# Acoustic plus ionised-impurity scattering: average last

## Setting and conventions

Model of an n-type 4H-SiC drift layer at 100 K, low field, with $\mu_L = 3\mu_I$ given. Here $\mu_L$ is the mobility with acoustic-phonon scattering alone, and $\mu_I$ that with ionised-impurity scattering alone.

Premises:

- One parabolic band; $m$ is the effective mass along the field, $q$ the elementary charge.
- Non-degenerate electrons; energy $E$ counted from the band edge, $x = E/k_BT$.
- Relaxation times that depend on energy alone:
$$\tau_L = a\,x^{-1/2},\qquad \tau_I = b\,x^{3/2}.$$
- $a$ and $b$ do not depend on $x$. For impurities this means that the slowly varying logarithm in the scattering rate is held fixed.
- The two mechanisms act independently, so their rates add at each energy.

**Weight of the average.** The linearised Boltzmann equation gives
$$\sigma = q^2\int_0^\infty \tau\,\frac{2E}{3m}\left(-\frac{\partial f}{\partial E}\right) g(E)\,dE ,$$
with density of states $g\propto E^{1/2}$ and occupation $f\propto e^{-x}$. Divide by $qn$, where $n=\int f g\,dE$, and use $\Gamma(5/2)=\tfrac32\Gamma(3/2)$:
$$\mu=\frac{q}{m}\langle\tau\rangle,\qquad \langle\tau\rangle=\frac{1}{\Gamma(5/2)}\int_0^\infty \tau(x)\,x^{3/2}e^{-x}\,dx .$$

**Single mechanisms.**
$$\langle\tau_L\rangle=\frac{a\,\Gamma(2)}{\Gamma(5/2)}=\frac{a}{\Gamma(5/2)},\qquad \langle\tau_I\rangle=\frac{b\,\Gamma(4)}{\Gamma(5/2)}=\frac{6b}{\Gamma(5/2)} .$$

Set $r=\mu_L/\mu_I = a/(6b)$ and define
$$X^2=\frac ab=\frac{6\mu_L}{\mu_I}=6r .$$

Meaning of $X$: $\tau_L=\tau_I$ at $x=X$. Below this energy impurities give the shorter time, above it phonons do. With $r=3$: $X^2=18$ and $X=$ 4.24. The crossing lies at $Xk_BT=$ 36.6 meV, against $k_BT=$ 8.62 meV.

## Wrong attempt: the result of this section is false

1. Rates add: $1/\tau=1/\tau_L+1/\tau_I$.
2. Mobility is proportional to the averaged time, so put averages into line 1:
$$\frac1{\langle\tau\rangle}=\frac1{\langle\tau_L\rangle}+\frac1{\langle\tau_I\rangle}.$$
3. Multiply by $m/q$:
$$\frac1{\mu}=\frac1{\mu_L}+\frac1{\mu_I}.$$
4. Insert $\mu_I=\mu_L/3$:
$$\mu_{\text{wrong}}=\frac{\mu_L}{1+r}=\frac{\mu_L}{4}.$$

Wrong answer: $\mu/\mu_L=$ 0.250.

## Symptom: one layer, two answers

Current is a sum over energies. Split the electrons at $x=X$ into a slow group and a fast group. If line 2 is a valid rule for averages, it must hold in each group, and the two contributions must add up to the answer for the whole.

In units of $\mu_L$, the single-mechanism contributions of a group are
$$A=\int_{\text{group}} x\,e^{-x}dx,\qquad B=\frac1{X^2}\int_{\text{group}}x^3e^{-x}dx .$$

For the fast group:
$$A_f=(1+X)e^{-X},\qquad B_f=\frac{X^3+3X^2+6X+6}{X^2}\,e^{-X}.$$

For the slow group:
$$A_s=1-A_f,\qquad B_s=\frac6{X^2}-B_f .$$

The rule of line 2 gives each group the contribution $AB/(A+B)$; the share of the weight that normalises the group averages cancels.

| Group | $A$ | $B$ | $AB/(A+B)$ |
|---|---|---|---|
| slow, $x<X$ | 0.925 | 0.204 | 0.167 |
| fast, $x>X$ | 0.0753 | 0.129 | 0.0476 |
| sum of groups | | | 0.215 |
| all at once | 1 | 0.333 | 0.250 |

The last two rows describe the same electrons, yet they disagree. A rule whose answer depends on how the electrons are sorted cannot be right.

## The faulty line

Line 2. Line 1 holds at each energy; line 2 replaces
$$\left\langle\frac{1}{1/\tau_L+1/\tau_I}\right\rangle\quad\text{by}\quad\frac{1}{1/\langle\tau_L\rangle+1/\langle\tau_I\rangle}.$$

Averaging does not commute with taking reciprocals. The fast group supplies 38.8 % of $\langle\tau_I\rangle$. Those long impurity times are credited in full to the average, although at these energies phonons give the shorter time.

**Sign of the error.** For positive $u,v$ and any real $\theta$,
$$\theta^2u+(1-\theta)^2v-\frac{uv}{u+v}=\frac{[\theta(u+v)-v]^2}{u+v}\ge0 .$$

Put $u=\tau_L$, $v=\tau_I$ and average with the constant
$$\theta=\frac{\langle\tau_I\rangle}{\langle\tau_L\rangle+\langle\tau_I\rangle}.$$
Then
$$\langle\tau\rangle\le\frac{\langle\tau_L\rangle\langle\tau_I\rangle}{\langle\tau_L\rangle+\langle\tau_I\rangle}.$$

Equality would need $\tau_I/\tau_L$ to be the same at all energies. Here $\tau_I/\tau_L=x^2/X^2$ varies, so the inequality is strict: **the mobility lies below the Matthiessen value $\mu_L/(1+r)$.**

## Mended derivation

**Step 1: combine at fixed energy.**
$$\frac1\tau=\frac{x^{1/2}}a+\frac{x^{-3/2}}b\quad\Rightarrow\quad \tau=\frac{a\,x^{3/2}}{x^2+X^2}.$$

**Step 2: average the combined time.** Divide by $\langle\tau_L\rangle=a/\Gamma(5/2)$:
$$\frac{\mu}{\mu_L}=\int_0^\infty\frac{x^3e^{-x}}{x^2+X^2}\,dx .$$

**Step 3: split off the phonon limit.** With $x^3=x(x^2+X^2)-X^2x$,
$$\frac{\mu}{\mu_L}=1-X^2G(X),\qquad G(X)=\int_0^\infty\frac{x\,e^{-x}}{x^2+X^2}\,dx .$$

**Step 4: find a differential equation for $G$.** Substitute $x=Xs$:
$$G(X)=\int_0^\infty\frac{s\,e^{-Xs}}{1+s^2}\,ds .$$

Two derivatives with respect to $X$ bring down $s^2$. Adding $G$ cancels the denominator:
$$G''+G=\int_0^\infty s\,e^{-Xs}ds=\frac1{X^2}.$$

**Step 5: solve it.** Conventions:
$$\mathrm{Si}(X)=\int_0^X\frac{\sin t}{t}dt,\qquad \mathrm{Ci}(X)=-\int_X^\infty\frac{\cos t}{t}dt .$$

Try
$$H(X)=-\mathrm{Ci}(X)\cos X-\left[\mathrm{Si}(X)-\frac\pi2\right]\sin X .$$

Since $\mathrm{Ci}'=\cos X/X$ and $\mathrm{Si}'=\sin X/X$,
$$H'=-\frac1X+\mathrm{Ci}(X)\sin X-\left[\mathrm{Si}(X)-\frac\pi2\right]\cos X .$$

In the next derivative the terms $\pm\sin X\cos X/X$ cancel, which leaves
$$H''=\frac1{X^2}-H .$$

So $G-H$ solves $y''+y=0$ and has the form $c_1\cos X+c_2\sin X$. As $X\to\infty$:

- $0<G\le\int_0^\infty s\,e^{-Xs}ds=1/X^2\to0$;
- $H\to0$, because $\mathrm{Ci}\to0$ and $\mathrm{Si}\to\pi/2$.

Hence $c_1=c_2=0$ and $G=H$.

**Result.**
$$\boxed{\;\mu=\mu_L\left\{1+X^2\left[\mathrm{Ci}(X)\cos X+\sin X\left(\mathrm{Si}(X)-\frac\pi2\right)\right]\right\},\qquad X^2=\frac{6\mu_L}{\mu_I}\;}$$

The argument of the sine and cosine is in radians.

**Check in the impurity-dominated limit.** Expand the integrand of step 2 for large $X$:
$$\frac1{x^2+X^2}=\frac1{X^2}-\frac{x^2}{X^4}+\frac{x^4}{X^4(x^2+X^2)} .$$

Multiply $\mu/\mu_L$ by $X^2/6=\mu_L/\mu_I$:
$$\frac{\mu}{\mu_I}=1-\frac{20}{X^2}+\rho,\qquad 0\le\rho\le\frac{7!}{6X^4}.$$

The wrong rule gives $1/(1+6/X^2)=1-6/X^2+\dots$ instead. Both tend to $\mu_I$, but the wrong rule understates the leading phonon correction by the factor $10/3$.

## Size of the error at 100 K with $\mu_L=3\mu_I$

| Quantity | Wrong rule | Combined time averaged |
|---|---|---|
| $\mu/\mu_L$ | 0.250 | 0.190 |
| $\mu/\mu_I$ | 0.750 | 0.571 |

- The wrong mobility is too high by **31.4 %**.
- At given electron density the resistivity is $1/(qn\mu)$, so the wrong rule makes the drift-layer resistivity too low by 23.9 %.
- The sum of groups, 0.215, lies between the two answers: sorting by energy removes part of the error, and averaging $\tau(x)$ itself removes all of it.
- Temperature enters $\mu/\mu_L$ through $r$ alone. The given 100 K sets the energy scale of the crossing; the given ratio sets the percentage.

The excess of the wrong mobility over the correct one, in per cent, is plotted against $r=\mu_L/\mu_I$, with the energy dependences of $\tau_L$ and $\tau_I$ kept as in the premises. It is largest where the two single-mechanism mobilities are comparable and falls off towards both sides, where one mechanism dominates. The model layer at $r=3$ lies on the impurity-dominated side of the maximum.

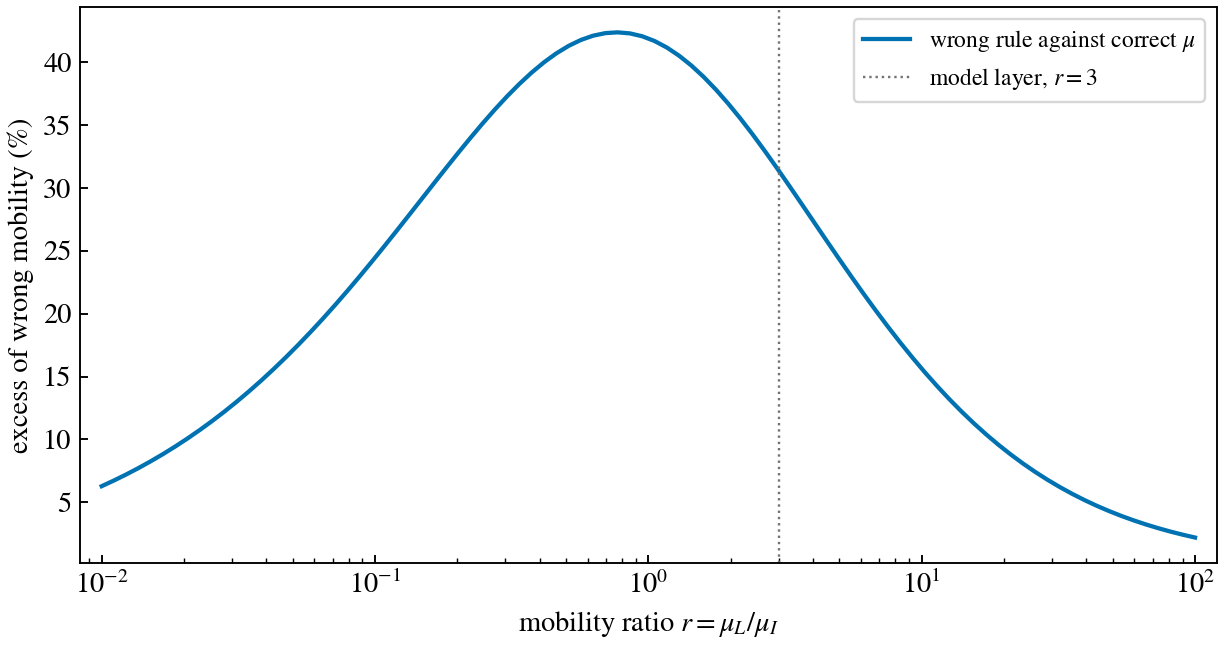

Other ratios, same premises:

| $\mu_L/\mu_I$ | Wrong $\mu/\mu_L$ | Correct $\mu/\mu_L$ | Excess of wrong value, % |
|---|---|---|---|
| 1/3 | 0.750 | 0.543 | 38.2 |
| 1 | 0.500 | 0.352 | 41.9 |
| 3 | 0.250 | 0.190 | 31.4 |
| 9 | 0.100 | 0.0856 | 16.8 |

## The same slip in reverse

Task: $\mu$ and $\mu_L$ are known, $\mu_I$ is wanted. Take the model layer, with $\mu/\mu_L=$ 0.190.

- Wrong rule: $\mu_L/\mu_I=\mu_L/\mu-1=$ 4.25.
- Closed formula, solved for the ratio: $\mu_L/\mu_I=3$. The root is unique, because the integral in step 2 falls steadily as $X$ grows.

With the logarithm fixed, the impurity scattering rate is proportional to the density $N_I$ of ionised impurities, so $N_I\propto1/\mu_I$. The wrong rule therefore overstates $N_I$ by 41.8 %.

**Order of operations:** add rates at each energy, invert, average, then form the mobility.